Completion temperature of salt removal: kinetics from two ramps

An ammonium fluoride residue is modelled as a uniform film whose thickness falls at the zero-order rate A exp(−E/(Rθ)) at temperature θ. Here R is the gas constant; the prefactor A and activation energy E are unknown positive constants. The temperature rises with time t as θ = T₀ + bt, with T₀ = 300 K and b = 0.1 K/s, both taken as error-free. No loss occurs before the ramp.

Problem. In data made for this exercise, films of initial thickness h₁ = 2.0 nm and h₂ = 20 nm vanish at T₁ = 370.2 K and T₂ = 399.6 K. The four errors are independent, with standard uncertainties r = 5% in thickness and σ(T) = 0.5 K. Infer the model's E and A, and predict the completion temperature T₃ for a prescribed thickness h₃ = 6 nm.

Forward relation. A film of thickness h vanishes at the temperature T for which

bh = F(T) − F(T₀), where F(T) = A ∫₀^T exp(−E/(Rθ)) dθ. (1)

With x = E/(RT), the substitution E/(Rθ) = x + s gives

F(T) = (AE/R) x⁻² e⁻ˣ g(x), g(x) = ∫₀^∞ e⁻ˢ (1 + s/x)⁻² ds.

Since 1 − 2s/x ≤ (1 + s/x)⁻² ≤ 1, g lies between 1 − 2/x and 1. For x ≫ 1 and F(T₀) ≪ F(T), the leading order of (1) is therefore

x² eˣ = AE/(Rbh). (2)

Half the square root of the left side is (x/2) exp(x/2). The principal Lambert function W₀ inverts w exp(w) for positive w, so

T = E/[2R W₀(½ √(AE/(Rbh)))]. (3)

Inversion. Dividing (2) for one film by (2) for the other eliminates A:

E = R ln[h₂T₁²/(h₁T₂²)]/(1/T₁ − 1/T₂) = 89.9 kJ/mol.

Then x₁ = 29.2, x₂ = 27.1, and

A = (Rbh₁/E) x₁² exp(x₁) = 7.7 × 10¹⁰ nm/s.

Error propagation. To first order in the errors, δx = x(δln E − δT/T), and the logarithm of (2) yields

δln A − (xᵢ + 1) δln E = εᵢ, where εᵢ = δhᵢ/hᵢ − (xᵢ + 2) δTᵢ/Tᵢ. (4)

The εᵢ of the two films are independent, with variances σᵢ² = r² + [(xᵢ + 2)σ(T)/Tᵢ]², giving σ₁ = 0.065 and σ₂ = 0.062. With Δ = x₁ − x₂, the solution of (4) is

δln E = (ε₂ − ε₁)/Δ,
δln A = [(x₁ + 1)ε₂ − (x₂ + 1)ε₁]/Δ.

Hence

σ(ln E) = √(σ₁² + σ₂²)/Δ = 0.042,
σ(ln A) = √[(x₁ + 1)²σ₂² + (x₂ + 1)²σ₁²]/Δ = 1.2.

Thus E is uncertain by 3.8 kJ/mol and A by a factor of 3.4. Their logarithms have the correlation coefficient

ρ = [(x₁ + 1)σ₂² + (x₂ + 1)σ₁²]/[Δ² σ(ln E) σ(ln A)] = 0.9993.

Solving (1) numerically for both films, without either approximation, raises E by 0.19% and ln A by 0.12. Both shifts are smaller than the uncertainties from the data.

Prediction. Equation (3) gives T₃ = 383.7 K, with x₃ = 28.2. The left side of (4) is linear in xᵢ, so for the third film it equals uε₁ + (1 − u)ε₂, where u = (x₃ − x₂)/Δ. With δh₃ = 0,

σ(T₃) = [T₃/(x₃ + 2)] √[u²σ₁² + (1 − u)²σ₂²] = 0.57 K.

Treating the errors of ln A and ln E as independent would instead give

[T₃/(x₃ + 2)] √[σ(ln A)² + (x₃ + 1)² σ(ln E)²] = 22 K.

Their correlation makes the two contributions in (4) largely cancel, so the data fix the intermediate completion temperature to better than one kelvin although they leave A uncertain by more than a factor of two.

The uncertainty σ(T₃), plotted against the prescribed thickness h₃ for the same two measurements and b = 0.1 K/s, is smallest between h₁ = 2.0 nm and h₂ = 20 nm and grows on extrapolation to either side. Treating the errors of ln A and ln E as independent misses this minimum and overstates the uncertainty throughout the range shown.

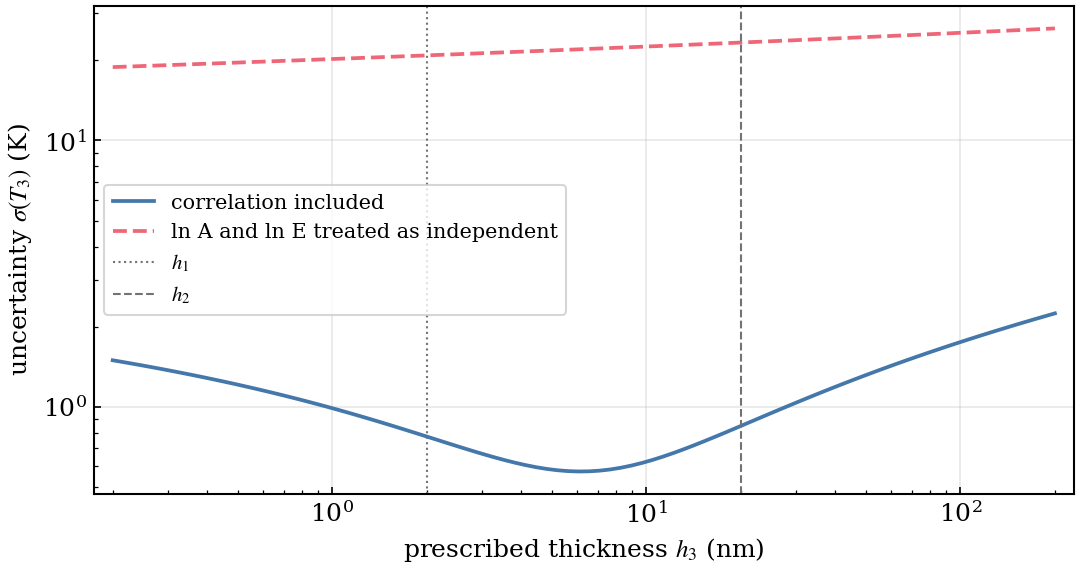

